# Repeaters on a long wire: what if the connections have resistance?

A long wire is cut into equal segments, each driven by an inverter of the same size. The textbook optimum for their spacing and size assumes that each inverter joins the wire without resistance. This guide finds where that assumption acts, then drops it. At each **Predict** prompt, stop and write down an answer before reading on.

## 1. The model

The wire has resistance $r$ and capacitance $c$ per length. An inverter of size $h$ has drive resistance $R_0/h$, input capacitance $hC_0$ and output capacitance $hC_p$. The spacing is $\ell$. Both $\ell$ and $h$ vary continuously, and all segments are identical, so one segment fixes the delay per length $D$.

Delay here means Elmore delay: each capacitance is multiplied by the resistance between it and the source, and the products are added. This rule holds for a chain without side branches. No threshold factor such as $\ln 2$ is included.

With ideal connections, one segment contributes three parts:

- the output capacitance sees $R_0/h$ and gives $R_0C_p$;
- the wire element at distance $x$ sees $R_0/h+rx$, and integration gives $R_0c\ell/h+rc\ell^2/2$;
- the next input sees $R_0/h+r\ell$ and gives $R_0C_0+r\ell hC_0$.

Write $C_t=C_0+C_p$. Dividing the sum by $\ell$ gives

$$D=\frac{R_0C_t}{\ell}+\frac{rc\ell}{2}+\frac{R_0c}{h}+rhC_0 .$$

**Predict.** Does the best spacing depend on the chosen size?

It does not. The first two terms contain $\ell$ alone and the last two contain $h$ alone. Each pair has the form $a/z+bz$ with $a,b>0$, whose minimum $2\sqrt{ab}$ lies at $z=\sqrt{a/b}$. Hence

$$\ell_0=\sqrt{\frac{2R_0C_t}{rc}},\qquad h_0=\sqrt{\frac{R_0c}{rC_0}},$$

$$D_0=\sqrt{2R_0C_t\,rc}+2\sqrt{R_0C_0\,rc}.$$

## 2. Where the assumption enters

Let the path between an inverter and the wire, a stack of contacts and vias, have resistance $R_v$. Each segment has one such path at its start and one at its end. Take $R_v$ to be the same for every $\ell$ and $h$, and give the path no capacitance of its own.

**Predict.** Which capacitances see $R_v$ once, which see it twice, and which do not see it?

The output capacitance sits before the first stack and does not see it. The wire capacitance $c\ell$ sees one stack. The next input $hC_0$ sees two. The segment delay therefore grows by $R_vc\ell+2R_vhC_0$, and

$$D=\frac{R_0C_t}{\ell}+\frac{rc\ell}{2}+\frac{R_0c}{h}+rhC_0+R_vc+\frac{2R_vhC_0}{\ell}.$$

This is where the ideal connection entered: it removed the last two terms. The term $R_vc$ is constant and cannot move the optimum. The term in $h/\ell$ can, and it also ties spacing to size, so the two choices no longer separate.

## 3. Measure everything from the old optimum

Set $\ell=\ell_0e^{u}$ and $h=h_0e^{v}$, so that $u=v=0$ is the old design. Two pure numbers then suffice:

$$\kappa=\sqrt{\frac{2C_0}{C_t}},\qquad \varepsilon=\frac{R_v}{r\ell_0}.$$

The second is the resistance of one stack divided by that of one wire segment. Let $A=\sqrt{2R_0C_t\,rc}$.

At the old optimum the two spacing terms both equal $A/2$. The two size terms both equal $\kappa A/2$, because $2\sqrt{R_0C_0rc}=\kappa A$. For the new terms, $r\ell_0=A/c$ gives $R_vc=\varepsilon A$, and $h_0C_0/\ell_0=\kappa c/2$ gives $2R_vh_0C_0/\ell_0=\kappa\varepsilon A$. Therefore

$$\frac{D}{A}=\cosh u+\kappa\cosh v+\varepsilon+\kappa\varepsilon\,e^{v-u},\qquad D_0=(1+\kappa)A .$$

**Predict.** Keep the old design, $u=v=0$. By what fraction does the delay rise?

The added terms are $\varepsilon+\kappa\varepsilon=(1+\kappa)\varepsilon$. Division by $D_0/A=1+\kappa$ leaves

$$\boxed{\frac{D_{\text{old design}}}{D_0}=1+\frac{R_v}{r\ell_0}}$$

Within the model this holds for any $R_v$, since $D$ is linear in $R_v$ at a fixed design. The next question is how much a new design can win back.

## 4. Redesign the line

**Predict.** With resistive connections, should the inverters move apart or together? Should they grow or shrink?

The coupling term is proportional to $h/\ell$, so it falls when $\ell$ grows or $h$ shrinks. Setting the derivatives with respect to $u$ and $v$ to zero confirms both directions:

$$\sinh u=\kappa\varepsilon\,e^{v-u},\qquad \sinh v=-\varepsilon\,e^{v-u}.$$

The function $D/A$ is strictly convex in $u$ and $v$ and grows without bound in every direction, so it has one minimum. There $u>0$ and $v<0$. The exponential is then below 1, which gives $0<u<\kappa\varepsilon$ and $0<-v<\varepsilon$.

Both shifts thus vanish with $\varepsilon$, and the exponential tends to 1. To first order,

$$\ell_{\text{opt}}\simeq\ell_0(1+\kappa\varepsilon),\qquad h_{\text{opt}}\simeq h_0(1-\varepsilon).$$

**Predict.** Does this redesign change the first-order rise in delay?

An upper bound comes from the old design, which is still allowed: $D_{\min}\le D_0(1+\varepsilon)$. For a lower bound, use $\cosh z\ge1+z^2/2$ and $e^z\ge1+z$:

$$\frac{D}{A}\ge(1+\kappa)(1+\varepsilon)+\left(\frac{u^2}{2}-\kappa\varepsilon u\right)+\kappa\left(\frac{v^2}{2}+\varepsilon v\right).$$

The first bracket is never below $-\kappa^2\varepsilon^2/2$, and the second is never below $-\varepsilon^2/2$. Their total contribution is at least $-\kappa(1+\kappa)\varepsilon^2/2$. Dividing by $1+\kappa$ gives

$$1+\varepsilon-\frac{\kappa\varepsilon^2}{2}\;\le\;\frac{D_{\min}}{D_0}\;\le\;1+\varepsilon .$$

The first correction to the minimum delay is therefore $+\varepsilon$, with or without redesign. Choosing a new spacing and size recovers at most the fraction $\kappa\varepsilon^2/2$ of $D_0$.

## 5. How large is it?

Consider a model of an aluminium wire in a 250 nm process. All its electrical parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---:|
| $r$ | 80 Ω/mm |
| $c$ | 200 fF/mm |
| $R_0$ | 10000 Ω |
| $C_0$ | 2 fF |
| $C_p$ | 1.5 fF |
| $R_v$, each stack | 10 Ω |

**Predict.** Before computing a delay, find the one resistance with which $R_v$ must be compared.

It is the resistance of a wire segment, $r\ell_0$. The ideal spacing is 2.09 mm, so $r\ell_0$ is 167 Ω. This gives $\varepsilon=$ 0.0598, while the capacitances give $\kappa=$ 1.07.

The delay of the old design rises by 5.98 %, or 4.14 ps/mm. Solving the two stationarity conditions numerically gives the last row below.

| Case | Spacing (mm) | Size | Delay (ps/mm) |
|---|---:|---:|---:|
| Ideal connections | 2.09 | 112 | 69.24 |
| Resistive, old design | 2.09 | 112 | 73.38 |
| Resistive, new optimum | 2.21 | 106 | 73.26 |

The new optimum has a spacing larger by 5.88 % and a size smaller by 5.21 %. The first-order formulas give 6.39 % and 5.98 %. Redesign recovers 0.118 ps/mm, within the derived limit of 0.132 ps/mm.

The old design is compared with the new optimum by plotting the rise in delay over $D_0$ against $R_v$, with the other parameters held at their values in the table. The two curves start with the same slope and are still almost together at the model value of 10 Ω. Only at larger $R_v$ does redesign bring a visible gain, and the new optimum stays above the derived lower bound.

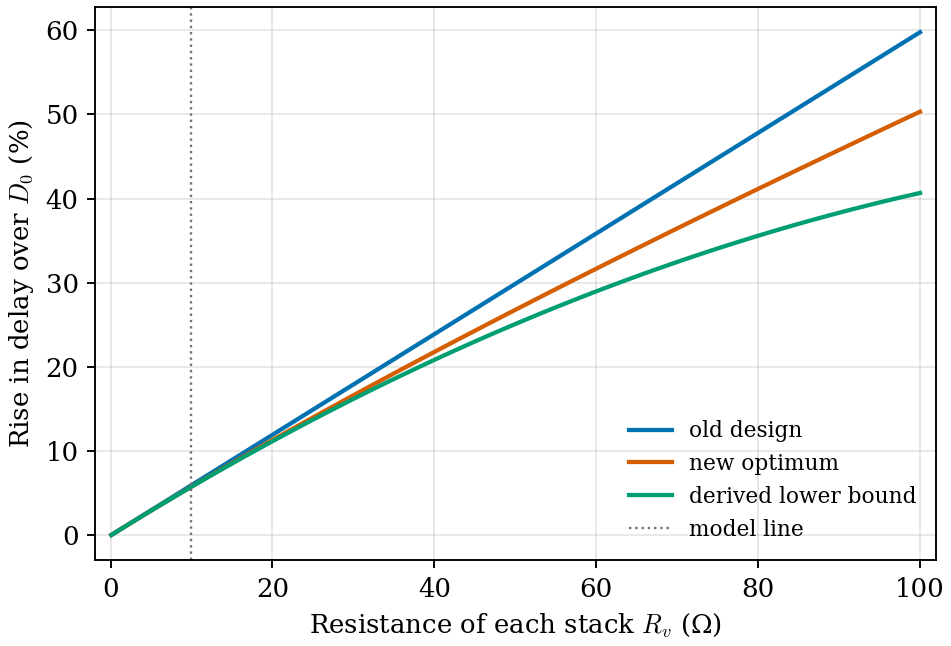

The boxed result also sets a design limit. If connections may add at most 2 % to the delay of the old design, each stack may have at most 3.35 Ω.

## 6. Test yourself: stacks that widen with the inverter

Suppose larger inverters receive proportionally more parallel vias, so that $R_v=\rho/h$ with constant $\rho$. Choose $\rho$ so that the stack resistance at $h_0$ is the same as before.

**Predict.** Does the optimum size still shrink? Does the first-order delay correction change?

*Solution.* Insert $R_v=\rho/h$ in the delay per length:

$$D=\frac{R_0C_t+2\rho C_0}{\ell}+\frac{rc\ell}{2}+\frac{(R_0+\rho)c}{h}+rhC_0 .$$

The coupling has gone, and spacing and size separate again. The minimum follows as in Section 1:

$$\ell=\sqrt{\frac{2(R_0C_t+2\rho C_0)}{rc}},\qquad h=\sqrt{\frac{(R_0+\rho)c}{rC_0}} .$$

With $\rho=\varepsilon r\ell_0h_0$, the definitions of $\ell_0$ and $h_0$ give $\rho/R_0=2\varepsilon/\kappa$. Since $2C_0/C_t=\kappa^2$,

$$\ell=\ell_0\sqrt{1+2\kappa\varepsilon},\qquad h=h_0\sqrt{1+\frac{2\varepsilon}{\kappa}},$$

$$\frac{D_{\min}}{A}=\sqrt{1+2\kappa\varepsilon}+\kappa\sqrt{1+\frac{2\varepsilon}{\kappa}} .$$

Expanding the last line gives $D_{\min}\simeq D_0(1+\varepsilon)$, the same first correction as before. The spacing also shifts by the same first-order fraction, $\kappa\varepsilon$. The size now grows, because a larger inverter brings a less resistive connection with it.

For the model line, the optimum size is 118, the spacing is 2.22 mm and the delay is 73.26 ps/mm. The sign of the size correction thus depends on how the connection is drawn, whereas the first correction to the delay depends on $R_v/(r\ell_0)$ at the old design.